# Appendix. The orbital upper critical field in the dirty limit

## A.1 Premises and conventions

The upper critical field $B_{c2}(T)$ is defined here as the largest magnetic field at which the normal state is unstable against an infinitesimal pair potential $\Delta(\mathbf r)$. We derive it for a film that fills $0<z<L$, is unbounded in $x$ and $y$, and lies in a uniform perpendicular field $B\hat{\mathbf z}$ with $B>0$.

SI units are used. The electron charge is $-e$ with $e>0$, and the vector potential is $\mathbf A=Bx\,\hat{\mathbf y}$. The Matsubara frequencies $\omega_n=(2n+1)\pi k_BT/\hbar$, with integer $n$, are angular frequencies. The symbol $T_c$ denotes the transition temperature in zero field, and $\gamma$ is Euler's constant. The result holds under the following premises.

1. **Band.** The electrons occupy one isotropic, three-dimensional parabolic band with mass $m$, Fermi wave number $k_F$, Fermi velocity $v_F=\hbar k_F/m$ and Fermi energy $E_F$. The density of states per spin and unit volume is $N_0=mk_F/(2\pi^2\hbar^2)$.
2. **Pairing.** A contact attraction of strength $g>0$ pairs the electrons in a spin singlet and is treated in mean-field theory. It acts at frequencies $|\omega_n|<\omega_D$, with $k_BT_c\ll\hbar\omega_D\ll E_F$. The coupling constant is $\lambda=gN_0$.
3. **Disorder.** The electrons scatter elastically from a non-magnetic random potential $U$ with zero mean and correlator $\overline{U(\mathbf r)U(\mathbf r')}=w\,\delta(\mathbf r-\mathbf r')$. The scattering time is $\tau$, the mean free path is $\ell=v_F\tau$, and $k_F\ell\gg1$. The kernel of the gap equation is replaced by its disorder average, taken to leading order in $1/(k_F\ell)$.
4. **Dirty limit.** The scattering is fast, $k_BT_c\tau/\hbar\ll1$, and $\Delta$ varies slowly over the distance $\ell$ in the gauge-covariant sense of Section A.4.
5. **Field.** The field couples to the orbital motion alone: the Hamiltonian contains no Zeeman or spin-orbit term. The cyclotron frequency $\omega_c=eB/m$ obeys $\omega_c\tau\ll1$, and the paths between collisions are taken as straight. The normal state carries no magnetisation.
6. **Surfaces.** The two surfaces reflect electrons specularly. The film has $k_FL\gg1$, and the reflections are treated as those of classical paths.

We need three standard properties of the digamma function $\psi=\Gamma'/\Gamma$. The first is the series that defines the function $f$,

$$
f(\rho)\equiv\psi\left(\tfrac12+\rho\right)-\psi\left(\tfrac12\right)=\sum_{n=0}^{\infty}\left[\frac1{n+\frac12}-\frac1{n+\frac12+\rho}\right]. \tag{A1}
$$

The other two are a special value and the expansion for large positive $\rho$:

$$
\psi\left(\tfrac12\right)=-\ln\left(4e^{\gamma}\right),\qquad \psi\left(\tfrac12+\rho\right)=\ln\rho+\frac1{24\rho^2}+O(\rho^{-4}). \tag{A2}
$$

When it carries an exponent, as in $e^\gamma$, the letter $e$ is the base of the natural logarithm. Each term of (A1) grows with $\rho$. Together with (A2), this shows that $f$ rises strictly from $0$ to $\infty$ as $\rho$ runs from $0$ to $\infty$.

## A.2 The linearised gap equation

The one-electron Hamiltonian, measured from the Fermi energy, is

$$
H=\frac{(-i\hbar\nabla+e\mathbf A)^2}{2m}+U(\mathbf r)-E_F .
$$

The supercurrent is of second order in $\Delta$. At linear order $\mathbf A$ is therefore the potential of the applied field.

In mean-field theory the quasiparticles are governed by the Bogoliubov–de Gennes matrix $\mathcal H$. The pair potential is fixed by the upper right element $\mathcal F$ of the resolvent $(i\hbar\omega_n-\mathcal H)^{-1}$:

$$
\mathcal H=\begin{pmatrix}H&\Delta\\ \Delta^*&-H^*\end{pmatrix},\qquad
\Delta(\mathbf r)=-g\,k_BT\sum_{|\omega_n|<\omega_D}\mathcal F(\mathbf r,\mathbf r;\omega_n). \tag{A3}
$$

Expanding the resolvent to first order in $\Delta$ gives

$$
\mathcal F=(i\hbar\omega_n-H)^{-1}\,\Delta\,(i\hbar\omega_n+H^*)^{-1}.
$$

Let $G(\mathbf r,\mathbf r';\omega_n)$ be the position-space element of $(i\hbar\omega_n-H)^{-1}$. Since $H$ is Hermitian, $H^*$ is its transpose, and the $(\mathbf r',\mathbf r)$ element of the last factor equals $-G(\mathbf r,\mathbf r';-\omega_n)$. Inserting this in (A3) and averaging according to premise 3, we obtain

$$
\Delta=M\Delta,\qquad M=g\,k_BT\sum_{|\omega_n|<\omega_D}K_n, \tag{A4}
$$

where $K_n$ is the integral operator with kernel

$$
K_n(\mathbf r,\mathbf r')=\overline{G(\mathbf r,\mathbf r';\omega_n)\,G(\mathbf r,\mathbf r';-\omega_n)} .
$$

The operator $M$ is Hermitian. Equation (A4) is the stationarity condition of the mean-field free energy, which to second order in $\Delta$ exceeds that of the normal state by $g^{-1}\int\Delta^*(1-M)\Delta\,d^3r$. The normal state is thus stable while all eigenvalues of $M$ lie below one. It becomes unstable when the largest eigenvalue passes through one.

## A.3 The disorder average

We first treat an unbounded medium and add the surfaces in Section A.5. In zero field the Born self-energy is $w$ times the Green function at coincident points. Its real part is absorbed in $E_F$. Its imaginary part is $-\pi N_0w\,\mathrm{sgn}\,\omega_n$, and equating this to $-(\hbar/2\tau)\,\mathrm{sgn}\,\omega_n$ defines the scattering time:

$$
w=\frac{\hbar}{2\pi N_0\tau}. \tag{A5}
$$

The averaged Green function of a state with band energy $\epsilon$, measured from $E_F$, is then

$$
\bar G(\epsilon;\omega_n)=\frac1{\frac{i}{2}\hbar a_n\,\mathrm{sgn}\,\omega_n-\epsilon},\qquad a_n=2|\omega_n|+\frac1\tau .
$$

To transform it to a separation $R=|\mathbf r-\mathbf r'|$, we integrate over the directions of the wave vector and put $k=k_F+\epsilon/(\hbar v_F)$, as premises 2 and 3 allow. This gives

$$
\bar G(R;\omega_n)=\frac{N_0}{k_FR}\int_{-\infty}^{\infty}d\epsilon\;\bar G(\epsilon;\omega_n)\,\sin\left(k_FR+\frac{\epsilon R}{\hbar v_F}\right).
$$

We write the sine as two exponentials and close the contour for each in the half plane where it decays. One of the two contours encloses the pole. With $\pi N_0/k_F=m/(2\pi\hbar^2)$, its residue yields

$$
\bar G(R;\omega_n)=-\frac{m}{2\pi\hbar^2R}\exp\left(ik_FR\,\mathrm{sgn}\,\omega_n-\frac{a_nR}{2v_F}\right). \tag{A6}
$$

By premise 5 the field multiplies (A6) by the phase that a charge $-e$ acquires on the straight path from $\mathbf r'$ to $\mathbf r$, namely $\exp[-(ie/\hbar)\int_{\mathbf r'}^{\mathbf r}\mathbf A\cdot d\mathbf l]$. In the product of the two averaged Green functions at $\pm\omega_n$, the factors oscillating with $k_FR$ cancel and the magnetic phases add. Using $[m/(2\pi\hbar^2)]^2=N_0/(2\hbar v_F)$, we find for this product

$$
K_n^0(\mathbf r,\mathbf r')=\frac{N_0}{2\hbar v_FR^2}\exp\left(-\frac{a_nR}{v_F}-\frac{2ie}{\hbar}\int_{\mathbf r'}^{\mathbf r}\mathbf A\cdot d\mathbf l\right). \tag{A7}
$$

The average of the product also contains the processes in which both electrons scatter at the same point. At leading order in $1/(k_F\ell)$ these form the ladder series, with one factor $w$ for each shared scattering event:

$$
K_n=K_n^0+wK_n^0K_n^0+w^2K_n^0K_n^0K_n^0+\dots
$$

The series is geometric, and its sum satisfies

$$
K_n^{-1}=\left(K_n^0\right)^{-1}-w. \tag{A8}
$$

## A.4 Reduction to diffusion

The phase in (A7) can be combined with the displacement of $\Delta$ into one operator. Define the covariant wave vector of a pair,

$$
\boldsymbol\Pi=-i\nabla+\frac{2e}{\hbar}\mathbf A=\left(-i\partial_x,\;-i\partial_y+Qx,\;-i\partial_z\right),\qquad Q=\frac{2eB}{\hbar}.
$$

For a fixed vector $\mathbf R$ and a real parameter $u$, consider the function

$$
\phi_u(\mathbf r)=\exp\left(\frac{2ie}{\hbar}\int_{\mathbf r}^{\mathbf r+u\mathbf R}\mathbf A\cdot d\mathbf l\right)\Delta(\mathbf r+u\mathbf R).
$$

In our gauge the exponent equals $iQR_y(ux+u^2R_x/2)$. Differentiation then gives $\partial_u\phi_u=i\mathbf R\cdot\boldsymbol\Pi\,\phi_u$. The initial value is $\phi_0=\Delta$, so $\phi_1=\exp(i\mathbf R\cdot\boldsymbol\Pi)\,\Delta$.

With $\mathbf r'=\mathbf r+\mathbf R$, the function $\phi_1$ is the product of the phase in (A7) and $\Delta(\mathbf r')$. We now set $\mathbf R=\mathbf v s$, where $|\mathbf v|=v_F$ and $s$ is a flight time. The volume element $R^2\,dR\,d\Omega$ cancels the factor $R^{-2}$, and

$$
K_n^0=\frac{2\pi N_0}{\hbar}\int_0^\infty ds\;\exp(-a_ns)\,\left\langle\exp(is\,\mathbf v\cdot\boldsymbol\Pi)\right\rangle , \tag{A9}
$$

where the brackets denote the average over the directions of $\mathbf v$.

The damping factor confines the flights to lengths of order $v_F/a_n$, which is less than $\ell$. The slow variation in premise 4 means that $\Delta$ is built from eigenfunctions of $\Pi^2$ whose eigenvalues $q^2$ obey $q^2\ell^2\ll1$. We may therefore expand the second exponential. Odd powers of $\mathbf v$ average to zero. At second order $\langle v_iv_j\rangle=v_F^2\delta_{ij}/3$, so the commutator of $\Pi_x$ and $\Pi_y$ does not enter, and the average is $1-s^2v_F^2\Pi^2/6$. With $\int_0^\infty s^2\exp(-a_ns)\,ds=2/a_n^3$ we get

$$
K_n^0=\frac{2\pi N_0}{\hbar a_n}\left(1-\frac{v_F^2\Pi^2}{3a_n^2}\right),\qquad
\left(K_n^0\right)^{-1}=\frac{\hbar}{2\pi N_0}\left(a_n+\frac{v_F^2\Pi^2}{3a_n}\right),
$$

both to first order in $\Pi^2$. When this is inserted in (A8), the term $w$ given by (A5) cancels the term $1/\tau$ in $a_n$. What remains is

$$
K_n=\frac{2\pi N_0}{\hbar}\left[2|\omega_n|+\frac{D\,\Pi^2}{1+2|\omega_n|\tau}\right]^{-1},\qquad D=\frac{v_F^2\tau}{3}=\frac{v_F\ell}{3}. \tag{A10}
$$

Here $D$ is the diffusion constant of the electrons. Every $K_n$ in (A10) is a function of the same operator $\Pi^2$, so the eigenfunctions of $\Pi^2$ diagonalise $M$.

## A.5 Eigenfunctions in the film

By premise 6, a path that meets a surface continues as its mirror image. Unfolding all reflections turns the film into an unbounded medium in which $\Delta$ is continued evenly across each surface. The magnetic phase is unchanged by the unfolding, because $\mathbf A$ has no $z$ component and does not depend on $z$. Equation (A10) therefore applies to the film, acting on functions that are even about $z=0$ and $z=L$. These are spanned by $\cos(j\pi z/L)$ with $j=0,1,2,\dots$

Since $\Pi^2$ does not contain $y$, we write $\Delta=\exp(ik_yy)\cos(j\pi z/L)\,\chi(x)$. The eigenvalue equation $\Pi^2\Delta=q^2\Delta$ becomes

$$
-\chi''+Q^2(x-x_0)^2\chi=\left[q^2-\left(\frac{j\pi}{L}\right)^2\right]\chi,\qquad x_0=-\frac{k_y}{Q}.
$$

This is the equation of a harmonic oscillator. Its bounded solutions and their eigenvalues are

$$
\chi_\nu=H_\nu\left(\sqrt Q\,(x-x_0)\right)\exp\left[-\tfrac12Q(x-x_0)^2\right],\qquad
q^2=(2\nu+1)Q+\left(\frac{j\pi}{L}\right)^2, \tag{A11}
$$

where $H_\nu$ is the Hermite polynomial of degree $\nu=0,1,2,\dots$ The smallest eigenvalue is $q^2=Q$, reached at $\nu=j=0$ for any centre $x_0$. The corresponding pair potential is uniform across the thickness and has a Gaussian profile of width

$$
\xi=Q^{-1/2}=\sqrt{\frac{\hbar}{2eB}} . \tag{A12}
$$

## A.6 The frequency sum and the equation for the critical field

Let $\Lambda(q^2)$ be the eigenvalue of $M$ on a mode with eigenvalue $q^2$ of $\Pi^2$. Positive and negative frequencies contribute equally to (A4). With (A10) and $\omega_n=(2\pi k_BT/\hbar)(n+\frac12)$ we have

$$
\Lambda(q^2)=\lambda\sum_{n=0}^{n_c-1}\left[n+\frac12+\frac{\rho_q}{1+2\omega_n\tau}\right]^{-1},\qquad
\rho_q=\frac{\hbar Dq^2}{4\pi k_BT}. \tag{A13}
$$

The number of positive frequencies below the cutoff is $n_c=\hbar\omega_D/(2\pi k_BT)$, up to a rounding that drops out for $n_c\gg1$.

**Zero field.** A uniform pair potential in zero field has $q=0$. The recurrence $\psi(\zeta+1)=\psi(\zeta)+1/\zeta$ sums (A13) to $\lambda[\psi(n_c+\frac12)-\psi(\frac12)]$. For $n_c\gg1$, (A2) turns this into

$$
\Lambda(0)=\lambda\ln\frac{2e^\gamma\hbar\omega_D}{\pi k_BT}.
$$

The condition $\Lambda(0)=1$ fixes the transition temperature, which is independent of $\tau$:

$$
k_BT_c=\frac{2e^\gamma}{\pi}\,\hbar\omega_D\,e^{-1/\lambda},\qquad \Lambda(0)=1+\lambda\ln\frac{T_c}{T}. \tag{A14}
$$

**Finite field.** Subtracting (A13) from its value at $q=0$ gives

$$
\frac{\Lambda(0)-\Lambda(q^2)}{\lambda}=\sum_{n=0}^{n_c-1}\left[\frac1{n+\frac12}-\frac1{n+\frac12+\rho_q/(1+2\omega_n\tau)}\right].
$$

Each term lies between $0$ and $\rho_q/(n+\frac12)^2$. This bound is summable and contains neither $n_c$ nor $\tau$. By dominated convergence, the weak-coupling limit $n_c\to\infty$ and the dirty limit $\tau\to0$, both at fixed $\rho_q$, may be taken term by term. The sum then becomes the series (A1).

That series converges on the scale $n\sim\frac12+\rho_q$, that is, at frequencies of order $\pi k_BT/\hbar+Dq^2/2$. The two limits thus require this frequency to be small compared with $\omega_D$ and $1/\tau$, which is verified in Section A.8. With (A14) the eigenvalue is

$$
\Lambda(q^2)=1+\lambda\left[\ln\frac{T_c}{T}-f(\rho_q)\right]. \tag{A15}
$$

Since $f$ increases, the largest eigenvalue belongs to the smallest $q^2$, which by (A11) is $Q=2eB/\hbar$. For this mode $\rho_q=eDB/(2\pi k_BT)$. Setting $\Lambda=1$ gives the equation for the orbital upper critical field:

$$
\boxed{\;\ln\frac{T_c}{T}=\psi\left(\frac12+\frac{eDB_{c2}}{2\pi k_BT}\right)-\psi\left(\frac12\right)\;} \tag{A16}
$$

Because $f$ rises strictly from $0$ to $\infty$, (A16) has one root for each $0<T<T_c$. By (A15) the normal state is stable above this field and unstable below it. For $T>T_c$ it is stable in every field. The root depends on the film through $T_c$ and $D$ and is independent of the thickness $L$.

## A.7 Limits and shape of the curve

From here on $\rho=eDB_{c2}/(2\pi k_BT)$ and $t=T/T_c$, so that (A16) reads $-\ln t=f(\rho)$.

**Near the transition temperature.** As $t\to1$, $\rho$ tends to zero. We expand (A1) in $\rho$ and use the sums $\sum_{n\ge0}(n+\frac12)^{-2}=\pi^2/2$ and $\sum_{n\ge0}(n+\frac12)^{-3}=7\zeta(3)$, where $\zeta(3)$ is a value of the Riemann zeta function:

$$
f(\rho)=\frac{\pi^2}{2}\rho-7\zeta(3)\rho^2+O(\rho^3).
$$

With $\theta=1-t$, the left side of (A16) is $\theta+\theta^2/2+O(\theta^3)$. Solving order by order gives

$$
\rho=\frac{2}{\pi^2}\left[\theta+\left(\frac12+\frac{28\zeta(3)}{\pi^4}\right)\theta^2+O(\theta^3)\right].
$$

Multiplication by $2\pi k_BT_c(1-\theta)/(eD)$ returns the field,

$$
B_{c2}=\frac{4k_BT_c}{\pi eD}\,\theta\left[1-\left(\frac12-\frac{28\zeta(3)}{\pi^4}\right)\theta+O(\theta^2)\right]. \tag{A17}
$$

The coefficient in round brackets equals 0.154. It is positive, so the curve bends below its tangent at $T_c$. The slope of that tangent is

$$
\boxed{\;\left.\frac{dB_{c2}}{dT}\right|_{T_c}=-\frac{4k_B}{\pi eD}\;} \tag{A18}
$$

It does not contain $T_c$, and it determines $D$. By (A12), the width of the unstable mode at $B_{c2}$ obeys $\xi^2=\pi\hbar D/[8k_B(T_c-T)]$ to leading order in $\theta$.

**Zero temperature.** As $t\to0$, $\rho$ grows without bound. The leading terms of (A2) reduce (A16) to

$$
\ln\frac{T_c}{T}=\ln\frac{2e^\gamma eDB_{c2}}{\pi k_BT}.
$$

The temperature cancels, leaving $eDB_{c2}(0)=\pi k_BT_c/(2e^\gamma)$.

This energy can be expressed through the gap $\Delta_0$ at zero temperature and zero field. For non-magnetic disorder and a uniform pair potential, Anderson's theorem allows $\Delta_0$ to be computed in the clean metal. There, inverting the two-by-two matrix $i\hbar\omega-\mathcal H$ gives $\mathcal F=-\Delta_0/(\hbar^2\omega^2+\epsilon^2+\Delta_0^2)$ for a state of energy $\epsilon$. We integrate over $\epsilon$ with weight $N_0$ and replace $k_BT\sum_n$ in (A3) by $\hbar\int d\omega/(2\pi)$:

$$
\frac1\lambda=\int_0^{\omega_D}\frac{\hbar\,d\omega}{\sqrt{\hbar^2\omega^2+\Delta_0^2}}=\operatorname{arsinh}\frac{\hbar\omega_D}{\Delta_0}.
$$

At weak coupling this gives $\Delta_0=2\hbar\omega_De^{-1/\lambda}$, and comparison with (A14) shows that $\Delta_0=\pi e^{-\gamma}k_BT_c$. Combining the zero-temperature field with this gap and with the slope (A18), we obtain

$$
\boxed{\;B_{c2}(0)=\frac{\Delta_0}{2eD}=\frac{\pi^2}{8e^\gamma}\,T_c\left|\frac{dB_{c2}}{dT}\right|_{T_c}\;} \tag{A19}
$$

The numerical factor $\pi^2/(8e^\gamma)$ equals 0.693.

**The whole curve.** Let $b=B_{c2}(T)/B_{c2}(0)$. The definition of $\rho$ and (A19) give $b=4e^\gamma\rho\,t$. With (A16) and the special value in (A2), the curve takes the parametric form

$$
t=\exp\left[\psi\left(\tfrac12\right)-\psi\left(\tfrac12+\rho\right)\right],\qquad
b=\rho\,\exp\left[-\psi\left(\tfrac12+\rho\right)\right],\qquad 0<\rho<\infty. \tag{A20}
$$

No parameter of the film appears in it. The reduced temperature $t$ falls as $\rho$ grows. To find how $b$ changes, we use the integral representation of the trigamma function together with $\sinh\sigma>\sigma$ for $\sigma>0$:

$$
\psi'\left(\tfrac12+\rho\right)=\int_0^\infty\frac{u/2}{\sinh(u/2)}\exp(-\rho u)\,du<\frac1\rho .
$$

Hence $d\ln b/d\rho=1/\rho-\psi'(\frac12+\rho)$ is positive. The critical field rises monotonically on cooling, and $B_{c2}(0)$ is its upper bound.

For large $\rho$, (A2) and (A20) give $b=1-1/(24\rho^2)+O(\rho^{-4})$. Inserting the leading value $\rho=1/(4e^\gamma t)$ shows that the bound is approached quadratically:

$$
b=1-\tfrac23e^{2\gamma}t^2+O(t^4). \tag{A21}
$$

## A.8 Consistency with the premises

Three conditions used above involve the field or the unstable mode, and they can now be checked on the solution. Since $B_{c2}\le B_{c2}(0)$, (A19) implies $\hbar DQ\le\Delta_0$ along the whole curve. With $\ell^2=3D\tau$ and $\omega_c=\hbar Q/(2m)$, it follows that

$$
\frac{\pi k_BT}{\hbar}+\frac{DQ}{2}\le\frac{\pi k_BT_c+\Delta_0/2}{\hbar},\qquad
Q\ell^2\le\frac{3\Delta_0\tau}{\hbar},\qquad
\omega_c\tau=\frac{Q\ell^2}{2k_F\ell}. \tag{A22}
$$

The gap $\Delta_0$ is of order $k_BT_c$. By premises 2 and 4, the first bound is then small compared with $\omega_D$ and $1/\tau$, as Section A.6 requires. The second relation gives $Q\ell^2\ll1$, as the expansion in Section A.4 requires. The third, with $k_F\ell\gg1$, gives $\omega_c\tau\ll1$, as premise 5 requires.

## A.9 Numerical illustration: a model amorphous MoSi film

We represent an amorphous MoSi film in a perpendicular field by a model film that obeys premises 1 to 6. All its parameters are assumed, so the results are orbital critical fields of the model and are not data for the material.

The assumed transition temperature is 7 K, the assumed Fermi velocity 300 km/s and the assumed mean free path 1 nm. For checking the premises we also assume a band mass of 4 electron masses, a cutoff energy $\hbar\omega_D$ of 25 meV and a thickness of 10 nm. These values give a scattering time of 3.33 fs, a diffusion constant of 1 cm²/s and a gap $\Delta_0$ of 1.06 meV.

The following ratios are each below one tenth:

| Ratio | Premise | Value |
|---|---|---|
| $k_BT_c/(\hbar\omega_D)$ | 2 | 0.024 |
| $\hbar\omega_D/E_F$ | 2 | 0.024 |
| $1/(k_F\ell)$ | 3 | 0.096 |
| $k_BT_c\tau/\hbar$ | 4 | 0.0031 |
| $Q\ell^2$ at $B_{c2}(0)$ | 4 | 0.016 |
| $\omega_c\tau$ at $B_{c2}(0)$ | 5 | 7.8 × 10⁻⁴ |
| $1/(k_FL)$ | 6 | 0.0096 |

By (A18), the critical field falls with temperature at $T_c$ at a rate of 1.097 T/K. Solving (A16) numerically gives the fields below. The last column is the tangent at $T_c$, $B_{\rm tan}=4k_B(T_c-T)/(\pi eD)$, which lies above $B_{c2}$ at each listed temperature.

| $T$ (K) | $\rho$ | $B_{c2}$ (T) | $B_{\rm tan}$ (T) |
|---|---|---|---|
| 6 | 0.0330 | 1.07 | 1.10 |
| 5 | 0.0770 | 2.08 | 2.19 |
| 4 | 0.140 | 3.02 | 3.29 |
| 3 | 0.238 | 3.87 | 4.39 |
| 2 | 0.423 | 4.59 | 5.49 |
| 1 | 0.944 | 5.11 | 6.58 |

At zero temperature the tangent reaches 7.68 T. By (A19), the orbital upper critical field of the model film is the fraction 0.693 of this value, or 5.32 T. At that field the unstable mode has the width $\xi=\sqrt{\hbar D/\Delta_0}$, which is 7.87 nm.

The temperature $T$ runs in the figure from near zero to $T_c$, and the root $B_{c2}$ of (A16) is drawn with its tangent $B_{\rm tan}$ for the model film, with $T_c$ = 7 K and $D$ = 1 cm²/s held fixed. The critical field follows the tangent close to $T_c$, bends below it on cooling and levels off at 5.32 T, while the tangent continues to 7.68 T. The normal state is stable above the $B_{c2}$ curve and unstable below it.

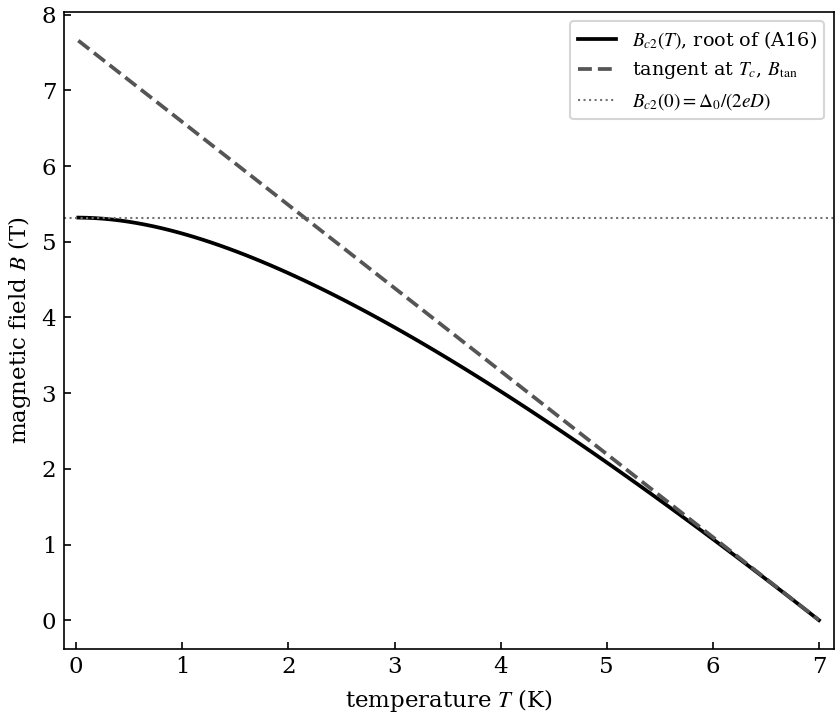

